BAND OFFSET WITH PARTIAL PINNING AT THE CHARGE NEUTRALITY LEVELS

1. Levels, signs and premises

I join two solids with band gaps at the plane z = 0. Solid a fills z < 0 and solid b fills z > 0. All energy levels below are electron levels, so a higher level means a less strongly bound electron. The symbol e stands for the positive elementary charge, and an electron carries −e.

Each solid i = a, b brings two energies from its free surface:

X_i = electron affinity, the distance from the conduction band edge up to the vacuum level,
F_i = depth of the charge neutrality level below the same vacuum level.

The charge neutrality level is the energy up to which the gap states at the interface must be filled for that side to carry no net charge.

In the joined system I give each solid its own reference level V_i, defined by V_i = E_c(i) + X_i. The conduction edge E_c(i) and the neutrality level L_i then follow as

E_c(i) = V_i − X_i,  L_i = V_i − F_i.

With Δ = V_b − V_a, subtracting the two conduction edges gives

E_c(b) − E_c(a) = X_a − X_b + Δ.  (1)

The offset is therefore known once Δ is known. I calculate Δ from six premises.

P1. The junction is uniform along the interface plane, so charges and densities of states are counted per area and the electric field points along z.

P2. The gap states of side i have a density D_i per area and energy that does not depend on energy. Their charge sits in one plane, at z = −t_a for side a and at z = t_b for side b. The distance F_i − X_i between conduction edge and neutrality level is the same as at the free surface.

P3. Both solids are linear dielectrics up to z = 0. Their static permittivities along z are ε_a and ε_b. I take static values because the charge is at rest and the lattice has relaxed around it.

P4. With no charge in the two planes, Δ = 0. The charge in the planes is thus the one source of Δ.

P5. The gap states on both sides are in equilibrium with each other at temperature T and share one Fermi level μ.

P6. There is no charge besides that of the gap states, so the areal charges obey σ_a + σ_b = 0. Section 7 replaces this premise by a given space charge in solid a.

2. Charge of partly filled gap states

Let f(E) = 1/(exp[(E − μ)/kT] + 1) be the Fermi function, with k the Boltzmann constant, and let θ be the unit step. Side i is neutral when its gap states are full below L_i and empty above. The excess of electrons per area over this neutral filling is

N_i = D_i ∫ [f(E) − θ(L_i − E)] dE,

where I extend the integral from −∞ to +∞. I add and subtract θ(μ − E) and obtain two integrals.

The first is ∫ [f(E) − θ(μ − E)] dE. Since f(μ + x) = 1 − f(μ − x), its integrand is odd about E = μ, and the integral vanishes.

The second is ∫ [θ(μ − E) − θ(L_i − E)] dE = μ − L_i. This holds for either order of μ and L_i, because the integrand is +1 between them when μ is the higher one and −1 when it is the lower one.

Hence N_i = D_i (μ − L_i), at any temperature. Each excess electron brings the charge −e, so

σ_i = e D_i (L_i − μ).  (2)

A neutrality level above the Fermi level leaves its side positively charged.

The extension to infinite limits has to be justified, since the gap states end at the band edges E_c(i) and E_v(i). Let μ and L_i lie inside the gap. The part of the integral above the gap is

∫ from E_c(i) to ∞ of f dE = kT ln(1 + exp[−(E_c(i) − μ)/kT]),

and the part below the gap is

−∫ from −∞ to E_v(i) of (1 − f) dE = −kT ln(1 + exp[−(μ − E_v(i))/kT]).

The two parts have opposite signs, so their sum is no larger in magnitude than the larger of them. With ln(1 + u) ≤ u for u ≥ 0, the extension changes N_i, at fixed μ and L_i, by no more than

D_i kT exp(−m/kT),  (3)

where m is the distance from μ to the nearer band edge. I keep (3) as a bound to evaluate in the illustration.

3. Shared Fermi level and the density that counts

I put (2) into the neutrality condition P6:

D_a (L_a − μ) + D_b (L_b − μ) = 0,

μ = (D_a L_a + D_b L_b)/(D_a + D_b).  (4)

The Fermi level is the average of the two neutrality levels, weighted by the densities of states. Subtracting it from L_a gives

L_a − μ = D_b (L_a − L_b)/(D_a + D_b).

Equation (2) then becomes

σ_a = e D (L_a − L_b),  σ_b = −σ_a,  (5)

D = D_a D_b/(D_a + D_b), that is, 1/D = 1/D_a + 1/D_b.  (6)

The density D that governs the charge transfer combines the two sides like capacitors in series. For equal densities D_a = D_b = D_0 it is D = D_0/2. In the limit D_a → ∞, in which side a acts as a metal, it becomes D = D_b.

The sign in (5) agrees with the direction of electron flow. If L_a lies above L_b, electrons pass from a to b and leave side a positive.

4. Potential step across the dipole

The region z < −t_a is free of field, since all charge sits in two planes whose total charge is zero. I apply Gauss's law to a flat box that starts in this region and ends between the planes. The electric displacement along z between the planes is therefore σ_a. No free charge sits at z = 0, so the displacement has this value on both sides of the material boundary. By P3 the field is

σ_a/ε_a for −t_a < z < 0,  σ_a/ε_b for 0 < z < t_b.

The electrostatic potential φ falls along the field:

φ_b − φ_a = −σ_a (t_a/ε_a + t_b/ε_b).

I write the bracket as an inverse capacitance per area and, equivalently, as a dipole length over an effective permittivity:

1/C = t_a/ε_a + t_b/ε_b = d/ε,  d = t_a + t_b.  (7)

The second equality defines ε. For ε_a = ε_b it reduces to the common permittivity.

An electron has the potential energy −eφ, and by P4 the shift of the reference levels equals the change of this energy. Thus

Δ = −e(φ_b − φ_a) = e σ_a/C.  (8)

A positive plane on side a raises the electron levels of side b relative to those of side a.

5. Closing the loop

The charge depends on the distance between the neutrality levels, and this distance depends on Δ:

L_a − L_b = (V_a − F_a) − (V_b − F_b) = F_b − F_a − Δ.  (9)

I insert (5) and (9) into (8):

Δ = (e² D/C)(F_b − F_a − Δ).

With the pure number g = e² D/C = e² D d/ε this is a linear equation for Δ:

(1 + g) Δ = g (F_b − F_a).

Now I define

S = 1/(1 + g) = 1/(1 + e² D d/ε).  (10)

Since g/(1 + g) = 1 − S, the solution is

Δ = (1 − S)(F_b − F_a).  (11)

Substituting (11) into (1) gives

E_c(b) − E_c(a) = X_a − X_b + F_b − F_a − S(F_b − F_a),

and regrouping the terms yields the result

E_c(b) − E_c(a) = (X_a − F_a) − (X_b − F_b) + S (F_a − F_b).  (12)

It holds under P1 to P6, with D from (6) and d/ε from (7), provided that μ and L_i lie inside the gap of each side i and the bound (3) is negligible against D_i|μ − L_i|.

Several consequences follow directly.

Limits. For g → 0 I have S → 1, and (12) becomes X_a − X_b, so the reference levels V_a and V_b line up. For g → ∞ I have S → 0, and (12) becomes (X_a − F_a) − (X_b − F_b), so the neutrality levels line up.

Interpolation. Equation (12) can be rewritten as

E_c(b) − E_c(a) = S (X_a − X_b) + (1 − S)[(X_a − F_a) − (X_b − F_b)].

For finite positive g, S lies between 0 and 1. The offset is then a weighted average of the two limits and lies between them whenever they differ.

Remaining misalignment. From (9) and (11), L_b − L_a = S (F_a − F_b). The transferred charge reduces the initial distance between the neutrality levels by the factor S.

Exchange of the solids. D and C do not change when a and b trade places, so S does not change either. The right side of (12) changes sign, as a difference E_c(b) − E_c(a) must.

Rigid shift. Suppose X_a and F_a both grow by δ, which lowers all levels of solid a by δ relative to its vacuum level. The difference X_a − F_a stays fixed, and the offset changes by Sδ. The factor S thus measures how much of a rigid shift survives the response of the gap states.

Valence edges. With gaps G_i and E_v(i) = E_c(i) − G_i,

E_v(a) − E_v(b) = G_b − G_a − [E_c(b) − E_c(a)].  (13)

6. The same result from the energy

At T = 0 I can find the charge transfer without the Fermi level. I start from two neutral sides with V_a = V_b = 0, so that L_a = −F_a and L_b = −F_b. Then I move n electrons per area from a to b. A negative n means transfer in the other direction.

The electrons leave the states of side a between −F_a − n/D_a and −F_a. Removing them changes the energy per area by

−D_a ∫ E dE = n F_a + n²/(2D_a).

They enter the states of side b between −F_b and −F_b + n/D_b, which adds

D_b ∫ E dE = −n F_b + n²/(2D_b).

The separated charges ±en store the field energy e²n²/(2C). The total is

U(n) = −n (F_b − F_a) + (n²/2)(1/D_a + 1/D_b + e²/C).  (14)

The coefficient of n² is positive, so U has a single minimum, where dU/dn = 0:

n (1/D + e²/C) = F_b − F_a,

n = D (F_b − F_a)/(1 + e²D/C) = S D (F_b − F_a).  (15)

The charge on side a is σ_a = en, and (8) gives

Δ = e²n/C = g S (F_b − F_a) = (1 − S)(F_b − F_a).

This is (11) again. Equation (14) also shows why the densities combine as they do: the transfer contributes a quadratic term n²/(2D_i) on each side, and the two terms add.

7. Space charge in solid a

I now replace P6. Solid a contains a space charge eq per area at z < −t_a, for example ionised donors, and solid b contains none. Here q is a number per area and is positive for positive charge. The bands of a are bent in the space charge region, so I take V_a and E_c(a) at the plane z = −t_a. Far inside both solids the field vanishes, which requires

σ_a + σ_b = −eq.

Equation (2) still holds at each plane. Its sum over both sides gives

μ = (D_a L_a + D_b L_b + q)/(D_a + D_b).

The displacement between the planes equals all charge to its left, eq + σ_a = −σ_b. With w = D_b/(D_a + D_b),

−σ_b = e D_b (μ − L_b) = e [D (L_a − L_b) + w q].

In (8) the charge σ_a is to be replaced by −σ_b:

Δ = g (F_b − F_a − Δ) + e² w q/C,

Δ = (1 − S)(F_b − F_a) + S e² w q/C.

The space charge therefore adds to the offset (12) the term

δE = S e² w q/C.  (16)

Positive charge in a raises the conduction edge of b relative to that of a. The term is proportional to q and vanishes when P6 is restored.

8. Illustration: β-Ga2O3 with SiO2

Solid a is β-Ga2O3 and solid b is SiO2. I let the interface be parallel to the (100) plane of Ga2O3. Its normal is the direction a*, so the permittivity component needed in P3 is the one along a*. The compiled static value at room temperature is ε_a/ε0 = 10.2 (Gopalan 2020), and I use this bulk value up to z = 0. The temperature is 300 K.

All other parameters are assumed values of a model junction:

Electron affinities: X_a = 4.0 eV, X_b = 1.0 eV.
Neutrality levels below vacuum: F_a = 4.8 eV, F_b = 5.4 eV.
Band gaps: G_a = 4.9 eV, G_b = 9.0 eV.
Gap-state densities: D_a = 2 × 10¹⁴ eV⁻¹ cm⁻², D_b = 10¹⁴ eV⁻¹ cm⁻².
Depths of the charge planes: t_a = 0.2 nm, t_b = 0.1 nm.
Relative permittivity of b: ε_b/ε0 = 4.0.

The numbers that follow are results of this model.

Step 1, density. Equation (6) gives D = 6.67 × 10¹³ eV⁻¹ cm⁻².

Step 2, dipole layer. Equation (7) gives d = 0.300 nm and an effective relative permittivity ε/ε0 = 6.73.

Step 3, pinning factor. From (10), g = e²Dd/ε = 0.538 and S = 0.650.

Step 4, limits. Aligned reference levels would give an offset of 3 eV, and aligned neutrality levels would give 3.60 eV.

Step 5, charge and dipole. Equation (15) gives n = 2.60 × 10¹³ cm⁻² electrons moved from Ga2O3 to SiO2. They raise the levels of SiO2 by Δ = 0.210 eV.

Step 6, offset. Equation (12) gives

E_c(SiO2) − E_c(Ga2O3) = 3.21 eV.

The conduction edge of SiO2 is the higher one, and the offset lies between the two limits of step 4. Equation (13) gives E_v(Ga2O3) − E_v(SiO2) = 0.890 eV for the valence edges.

The offset rises smoothly from the limit of aligned reference levels to that of aligned neutrality levels as the combined density D grows, and the model junction lies on the rising part, nearer to the first limit. The curve shows (12) against D, with the electron affinities and neutrality levels of the model and the dipole layer held fixed at d = 0.300 nm and ε/ε0 = 6.73.

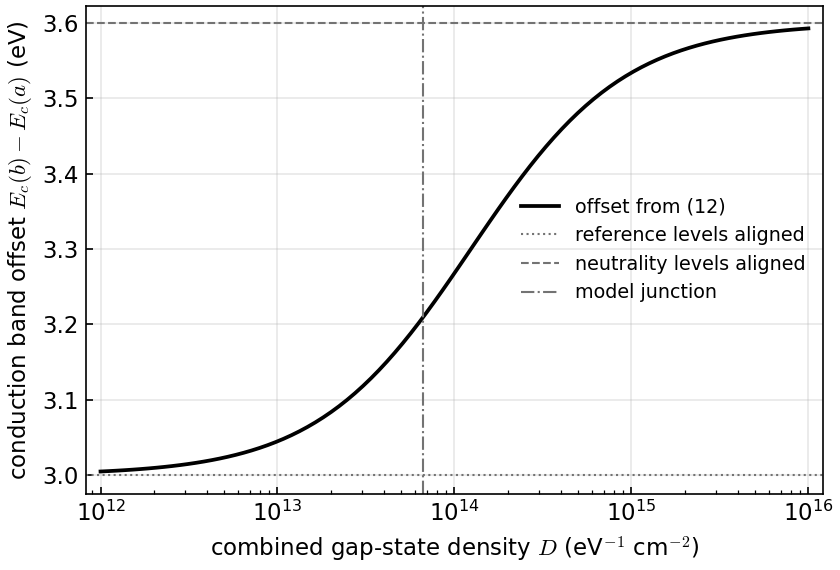

Step 7, check of the filling premise. From (4) and L_b − L_a = S(F_a − F_b),

E_c(a) − μ = F_a − X_a − w S (F_a − F_b) = 0.930 eV.

The Fermi level also lies 4.14 eV below the conduction edge of SiO2, 3.97 eV above the valence edge of Ga2O3 and 4.86 eV above that of SiO2. It is thus inside both gaps, and so are the two neutrality levels, at F_a − X_a = 0.800 eV and F_b − X_b = 4.40 eV below their conduction edges. The nearest band edge is the conduction edge of Ga2O3. The bound (3) is then at most D_i times 6.15 × 10⁻¹⁸ eV, to be compared with the shifts |μ − L_i| of 0.130 eV on side a and 0.260 eV on side b.

Step 8, space charge. For an assumed positive charge of q = 10¹² cm⁻² in Ga2O3, the term (16) is δE = 1.75 meV. With this charge the model offset at the interface becomes 3.212 eV, against 3.210 eV without it.